# The unipolar–bipolar crossover voltage at fixed dissipation

**Student:** The claim is that a unipolar switch and a bipolar switch are equally good at the blocking voltage

$$V_x=\frac{V_F}{2}\sqrt{\frac{\varepsilon\mu E_c^3}{P}}.$$

Equally good at what? I can make either one carry any current by making it large enough.

**Lecturer:** At carrying current per unit area when both dissipate the same power per unit area. The switch with the higher current density then needs less area for a given load current. In the formula, $P$ is the conduction-loss density during the on state and $V_F$ is the forward drop of the bipolar switch. The quantities $\varepsilon=\varepsilon_r\varepsilon_0$, $\mu$ and $E_c$ are the permittivity, electron mobility and critical field of the layer that blocks the voltage in the unipolar switch. I write $q$ for the elementary charge and $J$ for the on-state current density, and all densities refer to the active area.

## Premises

**Student:** Then tell me what I have to grant you.

**Lecturer:** Five premises.

1. **Blocking.** The unipolar switch is one-dimensional. It blocks with an abrupt $p^+n$ junction and a drift layer containing a uniform density $N$ of fully ionised donors. We use the depletion approximation, and we set the built-in voltage and the voltage across the $p^+$ side to zero.
2. **Breakdown.** The layer breaks down when the peak field reaches $E_c$, a constant independent of doping and thickness. The rating $V_B$ is this breakdown voltage. The layer thickness $W$ equals the depletion width at $V_B$.
3. **Unipolar conduction.** In the on state, electrons of density $N$ drift through the whole cross-section of the layer with constant mobility $\mu$. The rest of the current path has no voltage drop.
4. **Bipolar conduction.** The bipolar switch, an IGBT or a thyristor for example, is represented by a terminal law: its on-state drop is $V_F$, independent of current density and of rating.
5. **Losses.** Each switch carries a constant current for a fraction $D$ of every period, the duty, and no current for the rest. Switching and leakage losses are set to zero. Both switches are allowed the same period-averaged loss density $\bar P$, and all parameters refer to one fixed temperature.

## The resistance of the drift layer

**Student:** Premise 3 makes the unipolar switch a plain resistor. Why can't I make the layer thin and heavily doped, and get as small a resistance as I like?

**Lecturer:** Because the rating fixes both thickness and doping. Measure $x$ from the junction into the drift layer. In the blocking state the $n$ side is positive, so the field points towards the junction, and its $x$ component is $-E(x)$, with $E$ the magnitude. The depleted layer has charge density $qN$. Gauss's law gives

$$\frac{dE}{dx}=-\frac{qN}{\varepsilon}.$$

The field is therefore largest at the junction, where at breakdown it equals $E_c$. Integrating,

$$E(x)=E_c-\frac{qN}{\varepsilon}x.$$

By premise 2 the field reaches zero at $x=W$, so its profile is a triangle and

$$qNW=\varepsilon E_c. \tag{1}$$

The voltage is the area of that triangle:

$$V_B=\int_0^W E\,dx=\frac{E_cW}{2}. \tag{2}$$

Solve (2) for $W$ and put the result into (1):

$$W=\frac{2V_B}{E_c},\qquad N=\frac{\varepsilon E_c^2}{2qV_B}. \tag{3}$$

**Student:** So a higher rating forces a thicker layer and a lighter doping at once.

**Lecturer:** Yes, and each supplies one power of $V_B$ to the resistance. The on-state conductivity is $q\mu N$, so a current density $J$ produces the drop $JW/(q\mu N)$. The drop divided by $J$ is the specific on-resistance, a resistance times an area:

$$R=\frac{W}{q\mu N}=\frac{2V_B}{E_c}\cdot\frac{2V_B}{\mu\varepsilon E_c^2}=\frac{4V_B^2}{B},\qquad B\equiv\varepsilon\mu E_c^3. \tag{4}$$

Since $R$ has the unit $\Omega\,\mathrm{m}^2$, the combination $B$ has the unit $\mathrm{V}^2/(\Omega\,\mathrm{m}^2)=\mathrm{W/m^2}$. It is a power density, and the ratio $B/P$ under the square root in the claim is a pure number.

## Equal dissipation

**Student:** Premise 5 limits $\bar P$, but your formula contains $P$. Those are different quantities.

**Lecturer:** They differ by the duty. Over a period $T$, a switch dissipates $P$ per unit area for a time $DT$ and nothing for the remainder. The average is $\bar P=DP$, so the allowed on-state loss density is

$$P=\frac{\bar P}{D}. \tag{5}$$

That loss density is the current density times the on-state drop. For the unipolar switch the drop is $RJ_u$, so $P=RJ_u^2$. With (4), its allowed current density is

$$J_u=\sqrt{\frac{P}{R}}=\frac{\sqrt{BP}}{2V_B}. \tag{6}$$

For the bipolar switch $P=V_FJ_b$, so

$$J_b=\frac{P}{V_F}. \tag{7}$$

Divide (6) by (7):

$$\frac{J_u}{J_b}=\frac{V_F}{2V_B}\sqrt{\frac{B}{P}}. \tag{8}$$

The right side decreases strictly from infinity to zero as $V_B$ increases, so it passes through 1 at a single rating. That rating is

$$\boxed{V_x=\frac{V_F}{2}\sqrt{\frac{\varepsilon\mu E_c^3}{P}}=\frac{V_F}{2}\sqrt{\frac{D\,\varepsilon\mu E_c^3}{\bar P}}} \tag{9}$$

and the result holds under premises 1 to 5. Equation (8) now reads $J_u/J_b=V_x/V_B$. For the same load current, the areas are in the inverse ratio of the current densities:

$$\frac{A_u}{A_b}=\frac{V_B}{V_x}. \tag{10}$$

Below $V_x$ the unipolar switch is the smaller one, and above $V_x$ the bipolar switch is.

**Student:** I would have compared the two voltage drops at the same current density. Doesn't that give a different crossover?

**Lecturer:** It gives one that depends on the current density you choose. Setting $RJ=V_F$ in (4) yields $V_B=\sqrt{BV_F/(4J)}$. If you choose the current density that uses up the loss allowance, $J=P/V_F$, this becomes (9). At the crossover the two switches have the same loss density and the same current density, so they also have the same drop. Their common current density and the unipolar resistance there are

$$J_x=\frac{P}{V_F},\qquad R_x=\frac{V_F}{J_x}=\frac{V_F^2}{P}. \tag{11}$$

Neither contains a property of the drift layer. The bipolar drop and the loss allowance set the resistance to be matched, and $B$ determines the rating at which the drift layer reaches it.

## The effect of duty

**Student:** At half duty both switches get twice the on-state loss density. If both get the same benefit, why should the crossover move?

**Lecturer:** They turn the extra loss into current at different rates. The bipolar drop stays fixed, so doubling $P$ doubles $J_b$. The unipolar drop rises with its current, so by (6) doubling $P$ multiplies $J_u$ by $\sqrt2$. The ratio $J_u/J_b$ falls by the factor $\sqrt2$ at every rating, and at fixed $\bar P$

$$V_x\big|_{D=1/2}=\frac{1}{\sqrt2}\,V_x\big|_{D=1}. \tag{12}$$

You can also see it in the period-averaged current densities. From (5), (6) and (7),

$$DJ_b=\frac{\bar P}{V_F},\qquad DJ_u=\sqrt{\frac{D\bar P}{R}}.$$

The bipolar switch passes the same charge per period at any duty, whereas the unipolar switch passes less when the current is packed into shorter pulses.

## Changing the premises

**Student:** I still object to premise 4. Suppose the bipolar drop rises with current. How constant does it have to be?

**Lecturer:** Replace the constant by a positive, differentiable, non-decreasing function $v(J)$, still independent of rating. The product $Jv(J)$ rises strictly from zero without bound, so the equation $Jv(J)=P$ has a single solution $J_b$. Define $V_F=v(J_b)$. Then (7) holds as written, and so does (9), provided you read $V_F$ as the drop at that operating point.

Take the linear law $v=V_0+rJ$, with knee voltage $V_0$ and specific slope resistance $r$. Substituting $J_b=P/V_F$ gives $V_F^2-V_0V_F-rP=0$, whose positive root is

$$V_F=\frac{V_0+\sqrt{V_0^2+4rP}}{2}.$$

**Student:** But now $V_F$ depends on $P$, and your factor $\sqrt2$ no longer follows.

**Lecturer:** Correct, and we can calculate the change. Let $s=d\ln v/d\ln J$ at the operating point. From $P=J_bV_F$ we get $d\ln P=(1+s)\,d\ln J_b$, and by definition $d\ln V_F=s\,d\ln J_b$. The logarithmic derivative of (9) is then

$$\frac{d\ln V_x}{d\ln P}=\frac{s}{1+s}-\frac12. \tag{13}$$

A constant drop has $s=0$ and gives the exponent $-1/2$ behind (12). A pure resistor has $s=1$ and gives a crossover independent of $P$. So "nearly constant" means $s\ll1$ over the range of loss densities being compared. For the linear law, $s=rJ_b/V_F$.

**Student:** Premise 3 favours the unipolar switch, though. What if its channel and contacts have resistance?

**Lecturer:** Add a specific series resistance $R_s$ that is independent of rating. The matching condition (11) becomes $R_s+4V_B^2/B=V_F^2/P$, and its solution is

$$V_B=V_x\sqrt{1-\frac{R_sP}{V_F^2}}.$$

The crossover moves down. If $R_s\ge V_F^2/P$, no positive solution remains, and the bipolar switch carries the higher current density at every rating.

**Student:** And premise 2 may work against it. Why must the field fall all the way to zero?

**Lecturer:** Let it fall from $E_c$ to $fE_c$, with $0\le f<1$, and let a heavily doped layer terminate it with no further voltage drop. Equations (1) and (2) become

$$qNW=(1-f)\,\varepsilon E_c,\qquad V_B=\frac{(1+f)E_cW}{2}.$$

Eliminating $N$ and then $W$ gives

$$R=\frac{W^2}{(1-f)\,\varepsilon\mu E_c}=\frac{4V_B^2}{B\,g(f)},\qquad g(f)=(1-f)(1+f)^2.$$

This replaces $B$ by $Bg$, so the crossover is multiplied by $\sqrt g$. The derivative $g'=(1+f)(1-3f)$ changes from positive to negative at $f=1/3$, where $g=32/27$. With uniform doping and constant $E_c$, the best trapezoidal field thus raises the crossover by the factor 1.089. The dependence on $V_F$ and $P$ is unchanged.

## A 4H-SiC model at half duty

**Student:** Go back to the five premises and put in numbers for silicon carbide.

**Lecturer:** The compiled band gap of 4H-SiC is $E_g=$ 3.26 eV (Deguchi 2016, temperature not stated). As an assumption of the model, I set the bipolar drop equal to the gap voltage, $V_F=E_g/q=$ 3.26 V. For the drift layer I assume the round values $\varepsilon_r=$ 10, $\mu=$ 800 cm²/(V s) and $E_c=$ 2.5 MV/cm. The results therefore belong to this model of 4H-SiC and are not measured properties of the material.

Let the allowed average loss density be 150 W/cm² and the duty 50 percent. By (5), the on-state loss density doubles to $P=$ 300 W/cm². The assumed parameters give $B=$ 1.11 × 10¹⁰ W/cm², so $\sqrt{B/P}=$ 6070. Multiplying by $V_F/2$ gives the crossover, $V_x=$ **9.90 kV**.

Equations (11) and (3) then give the operating point and the drift layer at the crossover. The table sets them beside the values for continuous conduction at the same $\bar P$.

| Quantity | $D=1$ | $D=1/2$ |
|---|---|---|
| On-state loss density $P$ (W/cm²) | 150 | 300 |
| Crossover voltage $V_x$ (kV) | 14.0 | 9.90 |
| Current density $J_x$ (A/cm²) | 46.0 | 92.0 |
| Specific resistance $R_x$ (Ω cm²) | 0.0709 | 0.0354 |
| Layer thickness $W$ (µm) | 112 | 79.2 |
| Donor density $N$ (cm⁻³) | 1.23 × 10¹⁵ | 1.74 × 10¹⁵ |

**Student:** A rating of 12 kV lies between those two crossovers. Then the duty alone should decide which switch is smaller.

**Lecturer:** It does. In continuous conduction, (6) allows the unipolar switch 53.7 A/cm² against the bipolar switch's 46.0 A/cm², so the unipolar switch is smaller, with 0.857 times the bipolar area. At half duty it is allowed 75.9 A/cm² against 92.0 A/cm². By (10) it then needs 1.21 times the bipolar area, and the bipolar switch is the smaller one.

The rating $V_B$ is varied in the plot, which shows the allowed current densities (6) and (7) at both duties for this model of 4H-SiC, with $\bar P=$ 150 W/cm² and $V_F=$ 3.26 V held fixed. Halving the duty doubles the constant $J_b$ but raises the falling curve $J_u$ only by the factor $\sqrt2$, so their crossing moves from 14.0 kV down to 9.90 kV. At any rating between the two marked voltages, the duty decides which switch carries the higher current density.

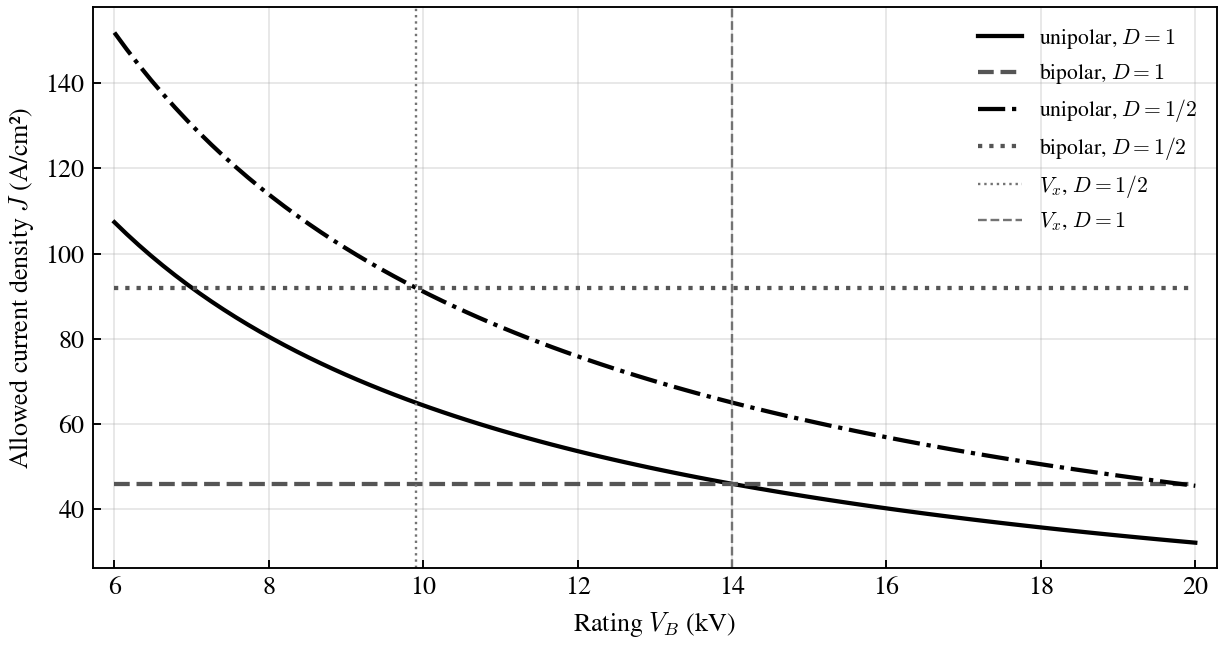

